Student: I want the derivative of a fixed-node energy with respect to a parameter λ. The Hellmann–Feynman theorem says that it is the expectation value of ∂H/∂λ. If λ sits in the trial function and nowhere in the Hamiltonian, that gives zero. But the energy of a particle in a box depends on the width of the box, and moving a node changes the width. Which argument is wrong?

Lecturer: The first. That form of the theorem is proved for a Hamiltonian whose boundary conditions stay the same as λ varies. A moving node carries a boundary condition with it, and we shall find that this adds a surface integral to the derivative.

Student: Then state the premises, so that I can see where the usual proof breaks.

Lecturer: There are three. The first fixes the Hamiltonian. Let R collect the Cartesian coordinates of particles with a common mass m, confined to a bounded container with fixed hard walls. With ∇ the gradient in all these coordinates,

H = −κ∇² + V(R; λ),   κ = ħ²/(2m).   (1)

The potential V is real, acts by multiplication and is smooth in R and λ. The mass does not depend on λ. A prime will denote the derivative with respect to λ, taken at fixed R for functions of R, so that H′ = V′.

The second premise fixes the geometry. The trial function Ψ_T(R; λ) is real and smooth, and its node is the set inside the container on which it vanishes. A pocket Ω(λ) is a connected component of the region where Ψ_T is nonzero; take one in which Ψ_T > 0. Its boundary consists of finitely many smooth pieces, each a piece of wall or a piece of node, and ∇Ψ_T ≠ 0 within each nodal piece. The boundary moves smoothly with λ, and pockets neither merge nor split in the range of λ considered.

Student: And the wave function in the pocket is Ψ_T restricted to it?

Lecturer: No. The trial function supplies the region, and the third premise supplies the wave function. The pocket solution Φ is the lowest solution of

HΦ = EΦ in Ω,   Φ = 0 on the boundary of Ω.   (2)

Its eigenvalue E is the fixed-node energy of the pocket. By the standard theorem for a bounded connected region, this lowest level is nondegenerate and Φ can be taken real and positive inside. We assume that E is differentiable in λ and that Φ is smooth in R and λ up to the boundary. We leave its normalization free and write

N = ∫ Φ² dR,   ⟨V′⟩ = (1/N) ∫ V′Φ² dR.

Here ∫ … dR runs over the pocket, and ∮ … dS will run over its boundary.

Student: You never specified how the boundary moves. All you have is a function whose zeros shift.

Lecturer: That function determines the motion. Let n be the unit normal pointing out of the pocket. The node is a level surface of Ψ_T, so ∇Ψ_T is perpendicular to it. Since Ψ_T is positive inside and falls to zero at the node, the gradient points inward:

n = −∇Ψ_T/|∇Ψ_T|.

Follow a point R_b(λ) that stays on the node, so that Ψ_T(R_b(λ); λ) = 0 for every λ. The chain rule gives

Ψ_T′ + ∇Ψ_T · dR_b/dλ = 0.

Define the outward velocity v = n · dR_b/dλ, the normal displacement of the boundary per unit λ. Substituting ∇Ψ_T = −|∇Ψ_T| n turns the second term into −|∇Ψ_T| v, and therefore

v = Ψ_T′/|∇Ψ_T|   on the node.   (3)

On a fixed wall v = 0.

Student: I expected a minus sign from implicit differentiation. And your point could slide along the node, so its velocity is not unique.

Lecturer: The minus sign has cancelled against the one in the outward normal. To check it, suppose that Ψ_T′ > 0 at a nodal point. A small increase of λ makes Ψ_T positive there, so the point now lies inside the positive pocket, and the boundary has moved outward. For a pocket with Ψ_T < 0, apply the argument to −Ψ_T, which reverses the sign in (3). As for sliding, a tangential velocity is perpendicular to both n and ∇Ψ_T, so it drops out of the definition of v and out of the chain rule.

Student: Now let me try the usual proof. Since Φ vanishes on the boundary for every λ, its derivative Φ′ vanishes there too. Then H is Hermitian between Φ and Φ′, and no surface term can appear.

Lecturer: Your first inference is the error. What vanishes is the derivative of Φ taken along with the moving boundary, whereas Φ′ is taken at fixed R. Differentiate Φ(R_b(λ); λ) = 0 by the same chain rule:

Φ′ + ∇Φ · dR_b/dλ = 0.

Because Φ is zero all along the boundary, its tangential derivatives vanish there. Writing ∂ₙ = n · ∇, we have

∇Φ = n ∂ₙΦ,   |∇Φ|² = (∂ₙΦ)²   on the boundary.   (4)

The chain rule then becomes

Φ′ = −v ∂ₙΦ   on the boundary.   (5)

Thus Φ′ fails to satisfy the zero boundary condition wherever the boundary moves and Φ has a nonzero slope.

Student: How can Φ′ at fixed R make sense on the boundary? If the node moves inward, that point leaves the pocket, and Φ is no longer defined there.

Lecturer: Any interior point stays interior for a small enough change of λ, so Φ′ is defined throughout the interior. Its boundary value is the limit from inside, which exists by the third premise. The slope ∂ₙΦ is the same kind of one-sided limit. Equation (5) relates these two limits and uses no value of Φ outside the pocket.

Now differentiate the eigenvalue equation (2) at an interior point. The product rule gives V′Φ + HΦ′ = E′Φ + EΦ′, or

(H − E)Φ′ = (E′ − V′)Φ.

Multiply by Φ and integrate over the pocket:

∫ Φ(H − E)Φ′ dR = N E′ − ∫ V′Φ² dR.   (6)

Student: This is where I would move H − E onto Φ and get zero on the left.

Lecturer: Move it, and keep the boundary terms. The factor V − E passes across freely because it acts by multiplication. For the Laplacian, Green's second identity, which applies to smooth functions on a region with a piecewise smooth boundary, gives

∫ (Φ∇²Φ′ − Φ′∇²Φ) dR = ∮ (Φ ∂ₙΦ′ − Φ′ ∂ₙΦ) dS.

The first surface term is zero because Φ = 0 on the boundary. Multiplying by −κ, we obtain

∫ Φ(H − E)Φ′ dR = ∫ Φ′(H − E)Φ dR + κ ∮ Φ′ ∂ₙΦ dS.

The volume integral on the right vanishes by (2). In the surface integral insert (5) and then (4):

∫ Φ(H − E)Φ′ dR = −κ ∮ |∇Φ|² v dS.   (7)

Equate the right sides of (6) and (7) and divide by N:

dE/dλ = ⟨∂H/∂λ⟩ − κ ∮ |∇Φ|² v dS / ∫ Φ² dR.   (8)

This is the Hadamard formula, valid under our three premises. The walls contribute nothing, so the surface integral runs over the node, with v given by (3). For electrons in atomic units, ħ = m = 1 and the prefactor κ is 1/2. If the boundary stands still, v = 0 and the Hellmann–Feynman result returns.

Student: I still distrust the sign. The kinetic energy is the integral of κ|∇Φ|², and that integrand does not vanish at the node. If the pocket grows, the integral gains a thin layer, which contributes +κ ∮ |∇Φ|² v dS. That is your term with the opposite sign. Did you forget to differentiate the limits of integration?

Lecturer: In (6) we differentiated first and integrated afterwards, so there were no limits to differentiate. Your route takes the other order, and your layer is one of two surface contributions in it. Multiply (2) by Φ and integrate by parts, using Φ = 0 on the boundary:

∫ [κ|∇Φ|² + (V − E)Φ²] dR = 0.   (9)

This holds for every λ. For a smooth function f on a smoothly moving region, the Reynolds transport theorem states

d/dλ ∫ f dR = ∫ f′ dR + ∮ f v dS.

Apply it to (9). On the boundary the term with Φ² vanishes, so

κ ∮ |∇Φ|² v dS + 2 ∫ [κ∇Φ · ∇Φ′ + (V − E)ΦΦ′] dR + ∫ V′Φ² dR − N E′ = 0.   (10)

The first term is your layer. The second comes from the change of Φ throughout the pocket.

Student: But the second is the first variation of the energy about an eigenfunction. It should vanish by the variational principle.

Lecturer: It vanishes for variations that are zero on the boundary, and (5) shows that Φ′ need not be one of them. Integrate its gradient term by parts:

2 ∫ [κ∇Φ · ∇Φ′ + (V − E)ΦΦ′] dR = 2 ∫ Φ′(H − E)Φ dR + 2κ ∮ Φ′ ∂ₙΦ dS.

By (2), (4) and (5), the right side equals −2κ ∮ |∇Φ|² v dS. This is twice your layer with the opposite sign. The two together give −κ ∮ |∇Φ|² v dS, and (10) reduces to (8).

The sign also has a direct consequence. If V′ = 0 and v ≥ 0 over the whole node, the integrand in (8) is nowhere negative, so E′ ≤ 0. Enlarging a pocket at fixed potential cannot raise its energy.

Student: The result seems to depend on arbitrary choices. I can rescale Φ by a factor that depends on λ. I can also multiply Ψ_T by a smooth positive function J(R; λ), a Jastrow factor for instance, which changes its gradient without moving its node.

Lecturer: Neither choice changes (8). Both of its terms are ratios of expressions quadratic in Φ, and neither contains Φ′, so a rescaling cancels. For the factor J, the product rule and Ψ_T = 0 give, on the node,

(JΨ_T)′ = JΨ_T′,   ∇(JΨ_T) = J∇Ψ_T.

The factor cancels in (3), and v is unchanged. In particular, a parameter that appears in J and nowhere else has v = 0 and V′ = 0, so the fixed-node energy does not depend on it.

Student: Since Φ and Ψ_T vanish on the same surface, can I at least put the known function Ψ_T in place of Φ in the surface term?

Lecturer: Not in general. Choose J equal to 1 on the node and larger than 1 inside the pocket. With your replacement, the surface integral would stay the same while the denominator grew. Any nonzero value of your surface term would then depend on J, whereas we have just shown that the true one does not. The trial function determines the velocity, and the pocket solution determines the weight |∇Φ|²/N with which each part of the node counts.

Student: Then I have an objection from the variational side. At the node of a true eigenstate I expect the energy to be stationary. Yet the weight |∇Φ|² is nowhere negative, and your formula gives a change of first order in the displacement.

Lecturer: A node has two sides, and we must count both. Take V′ = 0, and let the node divide the container into two pockets, A with Ψ_T > 0 and B with Ψ_T < 0. Let v be the outward velocity of A. The outward normal of B is opposite to that of A, so its outward velocity is −v. Write (8) for each pocket, multiply by the respective norm and add:

N_A E_A′ + N_B E_B′ = −κ ∫_node (|∇Φ_A|² − |∇Φ_B|²) v dS.   (11)

Suppose that at some value of λ the node coincides with that of a real eigenfunction ψ of H in the whole container, with ψ positive in A and negative in B. Then ψ satisfies (2) in A. It is the lowest solution there, because a higher one would be orthogonal to the positive lowest solution, and two positive functions cannot be orthogonal. The same reasoning applies to −ψ in B. We may therefore choose Φ_A = ψ and Φ_B = −ψ. For a smooth potential, elliptic regularity makes ∇ψ continuous across the node, so the integrand in (11) vanishes:

N_A E_A′ + N_B E_B′ = 0,   (12)

where the norms are now the integrals of ψ² over the two pockets.

Student: That makes a weighted sum stationary. It says nothing yet about either energy.

Lecturer: For that we need a further condition. Suppose that exchanging two identical fermions leaves H and the container unchanged and reverses the sign of Ψ_T for every λ. The exchange then maps A onto B, so E_A = E_B for every λ, and the two derivatives are equal. Equation (12) forces both to be zero: the fixed-node energy has no error of first order in the displacement of the node. Without such a symmetry, (12) allows two nonzero derivatives of opposite sign, and one pocket energy then falls below the eigenvalue of ψ in first order.

Student: Show me that case, with a potential that changes as well, so that both terms of (8) are at work.

Lecturer: Take one electron in an infinite well, 0 < x < L. Let a dimensionless parameter λ, with |λ| < 2, both tilt the floor and move the node:

V = λUx/L,

Ψ_T = sin(2πx/L) + λ sin(πx/L) = sin(πx/L) [2 cos(πx/L) + λ].

Here U is a constant energy. The bracket vanishes at

a = (L/π) arccos(−λ/2).

Pocket A is 0 < x < a, where Ψ_T is positive, and pocket B is a < x < L. At the node,

Ψ_T′ = sin(πa/L),   ∂Ψ_T/∂x = −(2π/L) sin²(πa/L).

Since sin(πa/L) = √(1 − λ²/4), equation (3) gives

v = L/[π√(4 − λ²)],   (13)

which is also what we get by differentiating a with respect to λ. In one dimension the surface integral is a sum over the two ends of the pocket, and the end at the wall has zero velocity.

Student: Start with U = 0, where I know the answer. The pocket energies are E_A = κπ²/a² and E_B = κπ²/(L − a)².

Lecturer: In A the solution is Φ_A = sin(πx/a), with norm a/2 and squared slope π²/a² at the node. In B it is Φ_B = sin[π(x − a)/(L − a)], with norm (L − a)/2 and squared slope π²/(L − a)² at the node. The surface terms of (8), which we call s_A and s_B, are

s_A = −2κπ²v/a³,   s_B = +2κπ²v/(L − a)³.   (14)

Since v = da/dλ, these are the derivatives of your two energies.

At λ = 0 the trial function is the second eigenstate of the flat well, with energy 4ε, where ε = κπ²/L². There a = L/2 and v = L/(2π), so s_A = −8ε/π and s_B = +8ε/π. The norms are equal and the two terms cancel, as (12) requires. For U = 0 and λ ≠ 0, one pocket is wider than L/2 and its energy lies below 4ε. The lower pocket energy is thus no upper bound on the energy of this excited state.

Student: Now restore U. Doesn't the tilt spoil the sine functions?

Lecturer: Formula (8) needs Φ at the single value of λ where we take the derivative. At λ = 0 the potential vanishes, so the sines and their surface terms stand, while V′ = Ux/L is nonzero. Each Φ² is symmetric about the middle of its pocket, so the mean position is L/4 in A and 3L/4 in B. Hence, at λ = 0,

E_A′ = U/4 − 8ε/π,   E_B′ = 3U/4 + 8ε/π.   (15)

For the numbers, assume a model well with L = 1 nm and U = 2 eV. Then ε = 0.3760 eV, both pockets have the energy 1.5041 eV at λ = 0, and the node moves to the right at 0.159 nm per unit λ. The derivatives are made up as follows.

Pocket A: potential term 0.5000 eV, surface term -0.9576 eV, total -0.4576 eV.

Pocket B: potential term 1.5000 eV, surface term 0.9576 eV, total 2.4576 eV.

Student: I want those totals checked by a calculation that uses no surface term. Solve the tilted pockets at two neighbouring values of λ and take the difference.

Lecturer: For a pocket that starts at x₀ and has width w, use the orthonormal basis √(2/w) sin[jπ(x − x₀)/w], with j = 1, 2, …. Pocket A has x₀ = 0 and w = a, and pocket B has x₀ = a and w = L − a. The kinetic energy is diagonal in this basis. For the potential, write each product of sines as a difference of cosines and use ∫₀¹ y cos(pπy) dy = [(−1)ᵖ − 1]/(pπ)² for a nonzero integer p. The matrix elements are

H_jj = κπ²j²/w² + λU(x₀ + w/2)/L,

H_jk = −8λUwjk/[π²L(j² − k²)²]   for j + k odd,

and the remaining off-diagonal elements vanish. Keep the first 12 basis functions and take the lowest eigenvalue at λ = ±δ, with δ = 0.001, placing the node at its own position a in each case:

E_A(+δ) = 1.50366370 eV,   E_A(−δ) = 1.50457881 eV,

E_B(+δ) = 1.50657881 eV,   E_B(−δ) = 1.50166370 eV.

The central difference [E(+δ) − E(−δ)]/(2δ) is -0.4576 eV for A and 2.4576 eV for B, in agreement with the totals from (15).

The check of (15) by diagonalization can be seen in a plot of E_A against λ, with L = 1 nm and U = 2 eV held fixed and the node placed at its own position a for each λ. Both straight lines pass through 1.5041 eV at λ = 0. The one with the full slope U/4 − 8ε/π is tangent to the computed curve there, while the one with the potential term U/4 alone cuts across it.

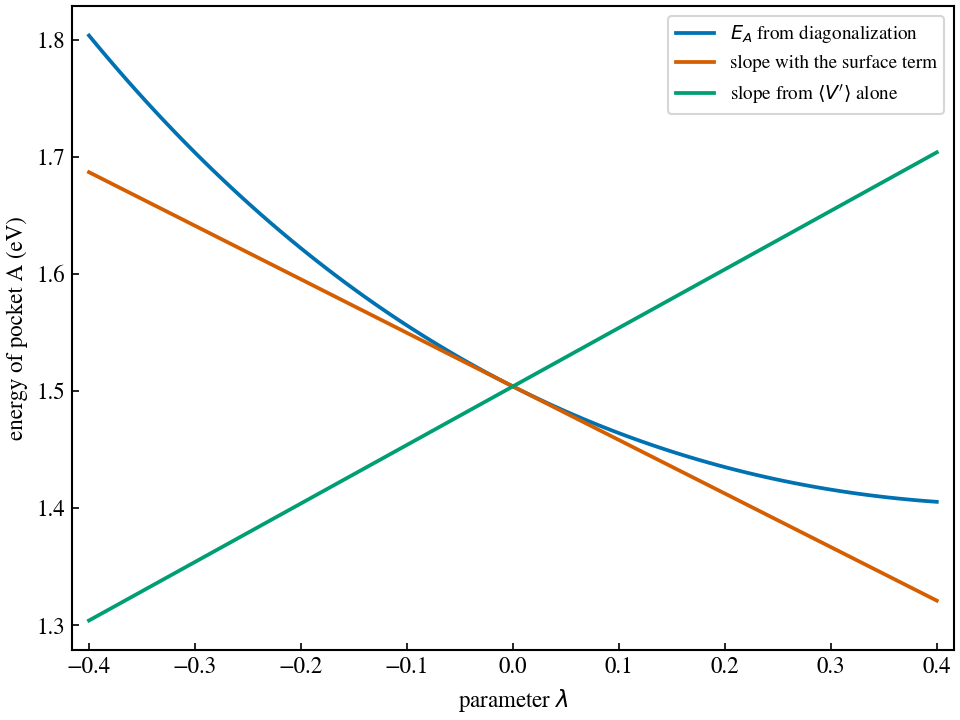

Student: So in pocket A my Hellmann–Feynman argument gives even the wrong sign. It predicts a rise of 0.5000 eV per unit λ, and the energy falls.

Lecturer: Yes. The tilt raises the potential throughout that pocket, but the outward motion of its node contributes -0.9576 eV per unit λ, which outweighs the rise and leaves dE_A/dλ = -0.4576 eV.